THE LAW AND ITS TERMS

On the statement. Two equal metal-insulator-metal capacitors in a converter array have rectangular plates of width W along x and length L along y. Their centres r₁ and r₂ differ by the vector d = r₁ − r₂ = (X, Y), of length D. Pelgrom's area law gives the variance of the mismatch ΔP = P₁ − P₂ between their relative capacitance deviations:

var(ΔP) = A²/(WL) + S²D². (1)

Variances and the brackets ⟨ ⟩ refer to an ensemble of dies, with the pair at the same drawn position on each. Since P is a pure number, A is a length and S an inverse length.

On "area average". We take the capacitance to be additive over the plate, with fixed plate edges and no edge contribution. Write the capacitance per unit area as c₀[1 + p(r)], where c₀ is its ensemble mean. Capacitor j then has Cⱼ = c₀WL(1 + Pⱼ), with

Pⱼ = (1/(WL)) ∫ p(r) d²r, taken over plate j. (2)

A deviation common to both plates cancels in ΔP.

On the two sources. The field is a sum p = n + s of a short-range noise n and a smooth die-scale variation s, each of zero mean. Hence ⟨ΔP⟩ = 0 and var(ΔP) = ⟨ΔP²⟩. The two routes below give n and s different descriptions, and neither uses a result of the other.

ROUTE 1: THE PAIR AS A SPATIAL FILTER

On the spectrum. Let n and s be uncorrelated with each other and stationary, so that the covariance K(u) = ⟨p(r)p(r + u)⟩ depends on the separation u and not on r. The power spectrum Φ is defined by

K(u) = ∫ Φ(k) exp(ik·u) d²k/(2π)².

The cross terms between n and s vanish, so K = Kₙ + Kₛ and Φ = Φₙ + Φₛ.

On turning a variance into an integral over k. By (2), ΔP = ∫ h(r)p(r) d²r, where the weight h is 1/(WL) on plate 1 minus 1/(WL) on plate 2. Square this, take the ensemble mean and insert the spectrum. The two space integrals become the transform H(k) = ∫ h(r) exp(−ik·r) d²r and its complex conjugate:

var(ΔP) = ∬ h(r)h(r′)K(r′ − r) d²r d²r′ = ∫ Φ(k)|H(k)|² d²k/(2π)². (3)

This is linear in Φ. The variance is therefore a sum Vₙ + Vₛ of one term from each source, which explains the plus sign in (1).

On the filter. With sinc z = (sin z)/z and k = (kx, ky), averaging exp(−ik·r) over a plate centred at the origin gives F(k) = sinc(kx W/2) sinc(ky L/2). Moving the plate to rⱼ multiplies this by exp(−ik·rⱼ). Thus H = F[exp(−ik·r₁) − exp(−ik·r₂)], and

|H|² = 2F²[1 − cos(k·d)]. (4)

Plate size enters through F and spacing through the bracket. The bracket vanishes at k = 0, which expresses the cancellation of a common deviation.

On the integral that white noise needs. White means that Φₙ is a constant Q, or equivalently Kₙ(u) = Qδ(u). Expand cos(k·d) = cos(kx X) cos(ky Y) − sin(kx X) sin(ky Y). The sine product is odd in kx and integrates to zero. What remains factors into integrals over the real line of the form

T(X, W) = ∫ sinc²(kW/2) cos(kX) dk/(2π).

To evaluate T, use sinc²(kW/2) = 2(1 − cos kW)/(kW)² and the identity

2(1 − cos kW) cos kX = [1 − cos k(X + W)] + [1 − cos k(X − W)] − 2[1 − cos kX].

Each bracket is handled by the standard integral ∫ (1 − cos kb)/k² dk = π|b|. The result is

T(X, W) = (|X + W| + |X − W| − 2|X|)/(2W²). (5)

This is a triangle: it equals (W − |X|)/W² for |X| ≤ W and zero beyond.

On the area term. Inserting (4) and (5) in (3) gives

Vₙ = 2Q[1/(WL) − T(X, W)T(Y, L)]. (6)

The product of the triangles is the area shared by the two plates divided by (WL)². For plates that do not overlap, |X| ≥ W or |Y| ≥ L, and the product is zero. Then Vₙ = A²/(WL) with

A² = 2Q.

The factor 2 counts the two capacitors: the noise gives a single one the variance A²/(2WL). At d = 0, (6) gives zero, as it must for a capacitor compared with itself. Equation (1) does not, so the absence of overlap is one of its premises.

On the spacing term. Random orientation means here that Φₛ depends on k = |k| and not on direction. Define the moments

M₂ = ∫ k²Φₛ d²k/(2π)², M₄ = ∫ k⁴Φₛ d²k/(2π)²,

and take both to be finite. Differentiation multiplies a Fourier component by ik, so M₂ = ⟨|∇s|²⟩, the mean square gradient. Now rewrite (4) as

|H|² = (k·d)² sinc²(k·d/2) F².

At small k the factors after (k·d)² tend to 1. The average of (k·d)² over the directions of k is k²D²/2. To lowest order in k, therefore,

Vₛ = S²D², with S² = M₂/2 = ⟨|∇s|²⟩/2. (7)

The factor 1/2 arises because the pair senses one of the two components of the gradient. Adding Vₙ and Vₛ gives (1).

On how smooth "smooth" has to be. The inequality cos 2z ≤ 1 − 2z² + 2z⁴/3 gives 1 − z²/3 ≤ sinc²z ≤ 1. A product of numbers between 0 and 1 is at least 1 minus the sum of their shortfalls from 1. Applied to the three sinc² factors, this yields

0 ≤ (k·d)² − |H|² ≤ (k·d)²[(k·d)² + kx²W² + ky²L²]/12.

The direction average of (k·d)⁴ is 3k⁴D⁴/8. Those of (k·d)²kx² and (k·d)²ky² are k⁴(3X² + Y²)/8 and k⁴(X² + 3Y²)/8, each at most 3k⁴D²/8. Since Φₛ is non-negative, integration shows that S²D² − Vₛ lies between zero and M₄D²(D² + W² + L²)/32. Define the smoothness length ℓ = √(M₂/M₄) and divide by S²D²:

0 ≤ 1 − Vₛ/(S²D²) ≤ (D² + W² + L²)/(16ℓ²). (8)

So (7) is the limit in which the whole pair is small compared with ℓ.

On how short "short-range" has to be. Replace the delta function by a non-negative covariance Kₙ(u), with u = (ux, uy), that vanishes when |ux| or |uy| exceeds a range a. Keep its integral equal to Q. Let a be smaller than W and L, and let the plates be separated by more than a along x or along y, that is, |X| − W > a or |Y| − L > a, so that the noise on one plate is uncorrelated with that on the other. The points of a plate that stay on it when shifted by u cover the area (W − |ux|)(L − |uy|). The space integral in (3) then becomes

Vₙ = (2/(WL)) ∫ Kₙ(u)(1 − |ux|/W)(1 − |uy|/L) d²u.

Wherever Kₙ is nonzero, the product of the two brackets lies between 1 − a/W − a/L and 1. Hence

0 ≤ 1 − VₙWL/A² ≤ a/W + a/L. (9)

Under the premises of (8) and (9), the law (1) is an upper bound on the variance. The relative shortfall is at most the larger of the two right-hand sides.

ROUTE 2: COUNTING SITES ON A TILTED PLANE

On the model. Let the insulator contain point-like sites, scattered independently with mean number ν per unit area. Each site adds c₀q to the capacitance, so q is an area. Their mean contribution is included in c₀. A plate holds N = νWL sites on average, and the actual counts are N₁ and N₂. Let the smooth part be a plane, s(r) = s₀ + g e·r. The offset s₀ has zero mean and the slope g is fixed. The unit vector e points in a direction that is uniformly distributed from die to die and independent of the sites.

On averaging a plane. The average of r over a plate is its centroid, so the plate average of s is s₀ + g e·rⱼ, whatever the plate size. With θ the angle between e and d, equation (2) gives

ΔP = q(N₁ − N₂)/(WL) + gD cos θ. (10)

We find the distribution of this sum through its characteristic function φ(t) = ⟨exp(itΔP)⟩. For independent terms the characteristic functions multiply.

On the counts. Divide a plate into M equal cells, each holding one site with probability N/M and none otherwise, independently of the rest. One cell contributes the factor 1 + (N/M)(exp(iy) − 1) to ⟨exp(iyN₁)⟩, for any real y. Letting the cells shrink gives the Poisson form

⟨exp(iyN₁)⟩ = lim [1 + (N/M)(exp(iy) − 1)]^M = exp[N(exp(iy) − 1)], as M → ∞.

If the plates do not overlap they share no cell, and N₂ is independent of N₁. It enters with −y in place of y. The product of the two factors is exp[2N(cos y − 1)], and (10) sets y = tq/(WL).

On the direction. The mean of exp(iz cos θ) over a full turn is the integral representation of the Bessel function J₀(z). Here z = tgD, so

φ(t) = exp{2N[cos(tq/(WL)) − 1]} J₀(tgD). (11)

On reading off the law. The function φ is even, so the odd cumulants vanish. The even ones are defined by ln φ = −κ₂t²/2 + κ₄t⁴/24 − …, and κ₂ is the variance. The series needed are

2(cos y − 1) = −y² + y⁴/12 − …,
J₀(z) = 1 − z²/4 + z⁴/64 − …,
ln J₀(z) = −z²/4 − z⁴/64 − ….

Collecting the terms in t² and using N = νWL gives

var(ΔP) = 2νq²/(WL) + g²D²/2. (12)

This is (1), with A² = 2νq² and S² = g²/2. The inverse area now has a counting explanation. The variance of N₁ − N₂ grows as WL, while the squared weight of one site falls as 1/(WL)². If the slope also varies between dies, independently of θ and of the sites, the mean of ΔP is zero at each slope. Averaging (12) then replaces g² by ⟨g²⟩.

On whether the mismatch is Gaussian. At fixed g, the terms in t⁴ give κ₄ = 2νq⁴/(WL)³ − 3g⁴D⁴/8. Let w = S²D²/var(ΔP) be the share of the variance that comes from the spacing. The excess kurtosis is

κ₄/κ₂² = (1 − w)²/(2N) − 3w²/2. (13)

A Gaussian has κ₄ = 0. A large count removes the first term of (13) but leaves the second, which comes from a contribution confined between −gD and gD. The law (1) therefore fixes a standard deviation without implying a Gaussian distribution.

WHAT EACH ROUTE ASSUMES

On the shared premises. Both routes use the linear average (2), equal plates that do not overlap, and an ensemble in which the smooth variation has no preferred direction.

On route 1. It assumes that n and s are stationary and mutually uncorrelated, that Φₙ is flat, and that Φₛ is isotropic with finite M₂ and M₄. It needs no microscopic picture and no probability distribution beyond second moments. It allows curvature of s and, through (9), a finite range of n, and it bounds the effect of each. It delivers the variance and leaves the shape of the distribution open.

On route 2. It assumes independent point sites of equal weight, a smooth part that is a plane across the pair, and a uniformly distributed direction independent of the sites. Independence is a stronger premise than absence of correlation, and in return (11) determines the whole distribution. The smooth part need not be stationary. The plates enter through their areas and centroids, so (12) holds for any two disjoint regions of equal area, with D the distance between their centroids.

On where they meet. Counts in disjoint cells are independent, and a Poisson count has a variance equal to its mean. The sites thus form a noise with covariance νq²δ(u), which is the white noise of route 1 with Q = νq². The plane has |∇s|² = g², which plays the part of M₂. Both constants agree. Since A depends on the product νq², the variance cannot distinguish many weak sites from a few strong ones.

On dropping the random orientation. If g and θ are the same on every die, the second term of (10) is a constant. The mismatch then has the mean gD cos θ and the variance A²/(WL). The same holds for the scatter among parallel, equally spaced pairs on one planar die, because they all share that constant. The term S²D² is a variance because the ensemble samples different directions.

THE LAW IN A CONVERTER ARRAY

On the sizes of the terms. Take a model insulator with the assumed parameters ν = 200 µm⁻², q = 250 nm² and g = 0.01 mm⁻¹. The figures that follow belong to this model. Equation (12) gives A = 0.500 %·µm and S = 0.707 % per mm. For plates with W = 10 µm and L = 10 µm, the area term alone gives a standard deviation of 0.0500 %. The two terms are equal at D = A/(S√(WL)) = 70.7 µm.

Neighbours at a pitch of 12 µm have a standard deviation of 0.0507 %. A pair 200 µm apart has 0.150 %, and (13) gives it an excess kurtosis of −1.19. For a route 1 field with the same A and S, an assumed range a = 20 nm and an assumed smoothness length ℓ = 1 mm, the bounds (8) and (9) for this distant pair are 0.25 % and 0.40 % of the respective terms.

The full law (1) is compared with each of its two terms alone in a logarithmic plot of the standard deviation against D, for the same A and S and non-overlapping plates with W = 10 µm and L = 10 µm. Well below the crossover at D = 70.7 µm, the mismatch stays near the floor of 0.0500 % set by the area, so bringing the plates closer gains little. Well above it, the mismatch approaches the line SD, which does not depend on plate size.

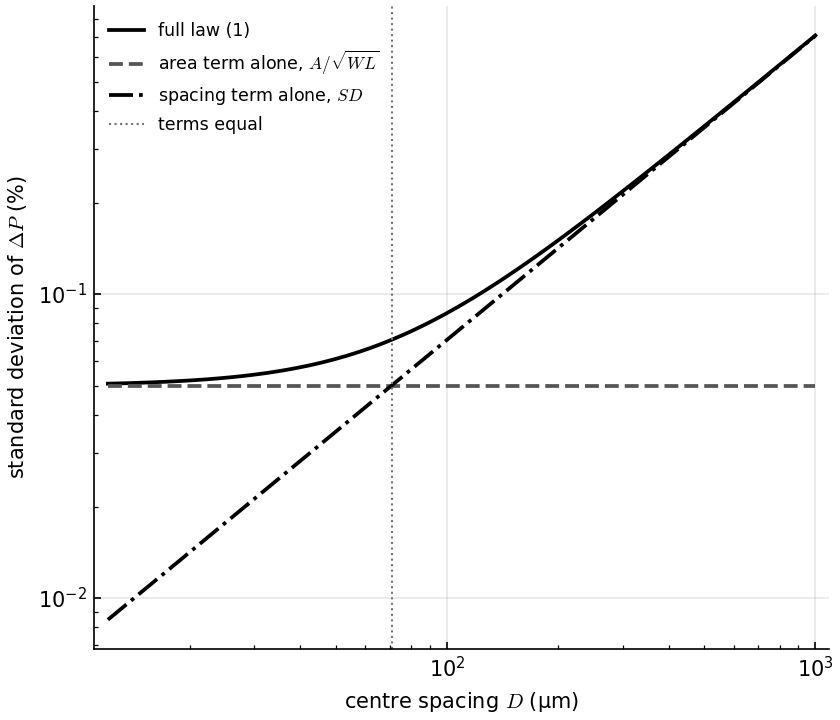

On enlarging the plates. Square plates that do not overlap have |X| ≥ W or |Y| ≥ W, and hence D ≥ W. For squares with D = ρW at a fixed ratio ρ ≥ 1, the law reads A²/W² + ρ²S²W². The product of the two terms is independent of W, so their sum is least when they are equal. This happens at W = √(A/(ρS)), where the variance is 2ρAS. With ρ = 1.2, the best side is 24.3 µm and the least standard deviation is 0.0291 %.

On the mid-scale error. Let a binary converter of B bits consist of 2m = 2^B unit capacitors joined at an uncharged output node with no other capacitance. The most significant bit switches m of them, with total capacitance C₁, from ground to the reference voltage. The other m, with total C₂, stay grounded. With P₁ and P₂ now the averages over these two groups, the output as a fraction of the reference is

C₁/(C₁ + C₂) = 1/2 + ΔP/[2(2 + P₁ + P₂)].

To first order in the deviations the error is ΔP/4. One least significant bit (LSB) is the fraction 1/(2m), so the error is mΔP/2 in LSB. Route 2 applies to the two groups, each of area mWL, and gives the standard deviation

σ = (m/2) √[A²/(mWL) + S²D²] LSB, (14)

where D is the distance between the group centroids.

On the layout. For B = 10, arrange the units in a square with 32 on a side, at the pitch above, so that m = 512. If the groups are the left and right halves, D = 192 µm and σ = 0.348 LSB. If they form a checkerboard, every row and every column holds equally many units of each group, and the centroids coincide. The groups remain disjoint, so setting D = 0 removes the spacing term and keeps the area term, leaving σ = 0.00566 LSB.